RECOVERY TIME OF A GOWNING ROOM WITH PEOPLE STILL INSIDE

QUESTION

A gowning room has been loaded with airborne particles by a large group. At time t = 0 the group leaves and N people remain, still emitting particles. The concentration is then C₀, and the room is released for use when the concentration has fallen to Cₜ.

(a) Set up the particle balance and identify the removal rate k and the steady level Cₛ. [5 marks]
(b) Find the concentration C(t). [5 marks]
(c) Derive the recovery time tᵣ and state when it exists. [5 marks]
(d) For a fall by a factor f = C₀/Cₜ, compare tᵣ with (ln f)/k and determine when the background may be neglected. [5 marks]
(e) Evaluate the results for a model gowning room with two people inside. [5 marks]

PREMISES AND SYMBOLS

C is the number of particles per unit volume of air, counted in one fixed size class. The counts are large enough for C to be treated as a continuous function of time.

1. The room air, of constant volume V, is well mixed: one value C(t) holds everywhere in the room, including at the air outlets.
2. Air enters at the constant volume flow Q and leaves at the same total flow. The entering air carries the constant concentration Cᵢ.
3. Particles deposit on surfaces at the rate βVC, with one constant coefficient β ≥ 0 for the whole size class. Deposited particles stay on the surfaces.
4. From t = 0 onward the number of people N is constant, and each person emits g particles per unit time, also constant.
5. No other process creates or removes particles of this size class.

The quantities V, Q and g are positive, N is at least 1, and Cᵢ is not negative.

SOLUTION

(a) Particle balance

The room air holds VC particles. During a short interval dt the following numbers enter or leave the air:

   with the entering air:    + Q Cᵢ dt
   from the people:          + N g dt
   with the leaving air:     − Q C dt
   by deposition:            − β V C dt

The third line uses the concentration C because, by premise 1, the leaving air has the composition of the room air. Since V is constant, the change in the number of airborne particles is V dC. Adding the four contributions and dividing by dt gives

   V dC/dt = Q Cᵢ + N g − (Q + βV) C.     (1)

Division by V shows that the coefficient of C is the sum of two rates:

   k = Q/V + β.     (2)

This k is the removal rate. It is positive because Q and V are positive, and it does not contain N.

The steady level is the concentration at which dC/dt = 0. Setting the right side of (1) to zero, and using Q + βV = kV, gives

   Cₛ = (Q Cᵢ + N g)/(kV).     (3)

By (3), Q Cᵢ + N g = kV Cₛ. Inserting this in (1) and dividing by V gives

   dC/dt = −k (C − Cₛ).     (4)

The people therefore act through Cₛ, while ventilation and deposition set k. The rate of fall is proportional to the excess C − Cₛ, not to C itself.

(b) Concentration as a function of time

Define the excess E(t) = C(t) − Cₛ. Because Cₛ is constant, dE/dt = dC/dt, and (4) becomes

   dE/dt = −kE.

Multiply E by e^(kt) and differentiate with the product rule:

   d/dt [E e^(kt)] = (dE/dt) e^(kt) + kE e^(kt)
                   = −kE e^(kt) + kE e^(kt)
                   = 0.

A function whose derivative vanishes throughout an interval is constant there. The product E e^(kt) thus keeps its value at t = 0, which is C₀ − Cₛ. Hence E(t) = (C₀ − Cₛ) e^(−kt), or

   C(t) = Cₛ + (C₀ − Cₛ) e^(−kt).     (5)

At t = 0 the exponential equals 1 and (5) returns C₀. As t grows without limit the exponential tends to 0 and C tends to Cₛ. If C₀ > Cₛ, the second term is positive and strictly decreasing, so C falls steadily and stays above Cₛ at every finite time.

(c) Recovery time

Recovery means a fall to a lower target, so Cₜ < C₀. Suppose first that

   Cₛ < Cₜ < C₀.     (6)

By (5), C(t) is continuous and strictly decreasing from C₀ towards Cₛ. It therefore takes the value Cₜ at exactly one time tᵣ > 0. Setting C(tᵣ) = Cₜ in (5) and subtracting Cₛ gives

   Cₜ − Cₛ = (C₀ − Cₛ) e^(−k tᵣ).

Both differences are positive by (6). Division by Cₜ − Cₛ and multiplication by e^(k tᵣ) give

   e^(k tᵣ) = (C₀ − Cₛ)/(Cₜ − Cₛ).

The right side exceeds 1, so its logarithm is positive. Taking logarithms and dividing by k yields the required result:

   tᵣ = (1/k) ln[(C₀ − Cₛ)/(Cₜ − Cₛ)].     (7)

Now suppose that Cₜ ≤ Cₛ. There are two cases.

   If C₀ > Cₛ, then C(t) > Cₛ ≥ Cₜ at every finite time.
   If C₀ ≤ Cₛ, then (5) shows that C(t) never drops below C₀, which is above Cₜ.

In neither case is the target reached. Condition (6) is thus both sufficient and necessary for a finite recovery time.

With (3), the condition Cₛ < Cₜ becomes a limit on the number of people. Multiplying by kV, subtracting Q Cᵢ and dividing by g gives

   N < (kV Cₜ − Q Cᵢ)/g.     (8)

(d) Fall by a given factor

Let f = C₀/Cₜ > 1, and let b = Cₛ/Cₜ be the background as a fraction of the target. Condition (6) requires b < 1, and b > 0 because the people emit. Dividing numerator and denominator in (7) by Cₜ gives

   k tᵣ = ln[(f − b)/(1 − b)].

Since f − b = f (1 − b/f), the logarithm separates:

   k tᵣ = ln f + ln[(1 − b/f)/(1 − b)].     (9)

The first term gives the recovery time without a background,

   τ₀ = (ln f)/k.     (10)

For a hundredfold fall, ln f = 4.61. The second term in (9) is the delay caused by the background, in units of 1/k. It is zero at b = 0. Its derivative with respect to b is

   1/(1 − b) − 1/(f − b) = (f − 1)/[(1 − b)(f − b)],

which is positive for f > 1 and 0 ≤ b < 1. The delay is therefore positive for every b between 0 and 1 and increases with b. As b approaches 1, the denominator 1 − b tends to zero and the delay grows without limit. Equality tᵣ = τ₀ holds only at b = 0.

To give "negligible background" a definite meaning, allow a relative lengthening ε > 0 and require tᵣ ≤ (1 + ε) τ₀. By (9) and (10) this means

   ln[(1 − b/f)/(1 − b)] ≤ ε ln f.

The exponential function is increasing and 1 − b is positive, so the requirement is equivalent to

   1 − b/f ≤ f^ε (1 − b).

Collecting the terms in b gives

   b (f^ε − 1/f) ≤ f^ε − 1.

The bracket is positive because f^ε > 1 > 1/f. Division by it gives

   Cₛ/Cₜ ≤ (f^ε − 1)/(f^ε − 1/f).     (11)

The background must thus be compared with the target Cₜ. Being small compared with C₀ is not enough: for large f, Cₛ can be a small fraction of C₀ and still lie close to Cₜ.

The time τ₀ has another meaning when a background is present. At t = τ₀ the exponential in (5) equals 1/f, so the excess has fallen by the factor f. The total concentration is then

   C(τ₀) = Cₛ + (C₀ − Cₛ)/f = Cₜ + Cₛ (1 − 1/f),     (12)

which lies above the target by Cₛ (1 − 1/f).

(e) Numerical illustration: two people in the gowning room

The model room has these assumed parameters:

   air volume                  V = 60 m³
   air flow                    Q = 0.5 m³/s
   deposition coefficient      β = 10⁻⁴ s⁻¹
   entering concentration      Cᵢ = 200 m⁻³
   emission per person         g = 6000 s⁻¹

The given conditions are N = 2, C₀ = 3 × 10⁶ m⁻³ and Cₜ = 3 × 10⁴ m⁻³, so that f = 100.

Removal rate, from (2):

   k = Q/V + β = 0.008433 s⁻¹.

Steady level, from (3):

   Cₛ = (Q Cᵢ + N g)/(kV) = 23913 m⁻³.

This is below Cₜ, so condition (6) is met and a finite recovery time exists. The two excesses are

   C₀ − Cₛ = 2.976 × 10⁶ m⁻³,
   Cₜ − Cₛ = 6087 m⁻³.

Their ratio is 488.9, with the logarithm 6.192. Equation (7) gives

   tᵣ = 734 s, or 12.2 min.

Without a background, (10) would give τ₀ = 546 s. The background lengthens the recovery by 188 s, which is 34.5 % of τ₀. If the room were released at τ₀, its concentration would by (12) be 5.37 × 10⁴ m⁻³, above the target.

For a chosen tolerance ε = 0.05, (11) allows Cₛ/Cₜ up to 0.207. The model room has Cₛ/Cₜ = 0.797, so its background may not be neglected at this tolerance.

Finally, (8) requires N < 2.51. Two people satisfy this limit and three do not. With three people remaining, the steady level would be 3.58 × 10⁴ m⁻³, which is above Cₜ, and the room would not reach its target however long the wait.

Setting C(tᵣ) = Cₜ in (5), the step that leads to (7), means finding where the concentration curve meets the target; the figure shows this for the late part of the fall, with k, C₀ = 3 × 10⁶ m⁻³ and Cₜ = 3 × 10⁴ m⁻³ held fixed. Without a background the curve meets the target at τ₀ = 546 s, and with two people only at tᵣ = 734 s. With three people it levels off above the target and never meets it.

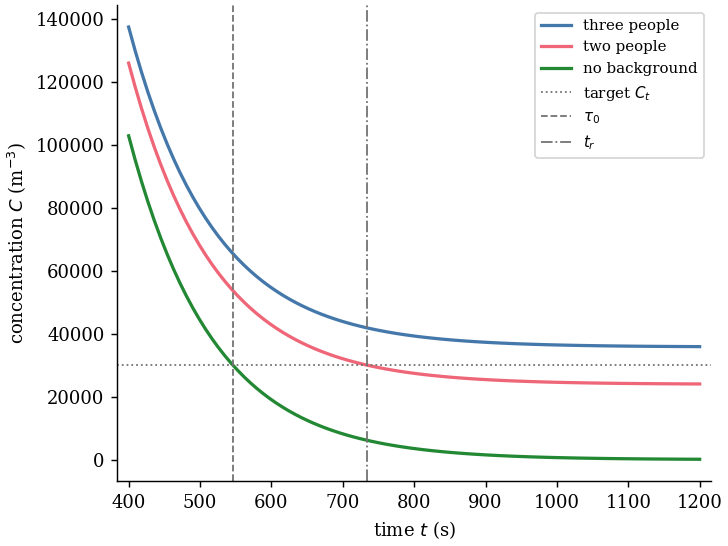

Answer for the model room with two people: tᵣ = 734 s.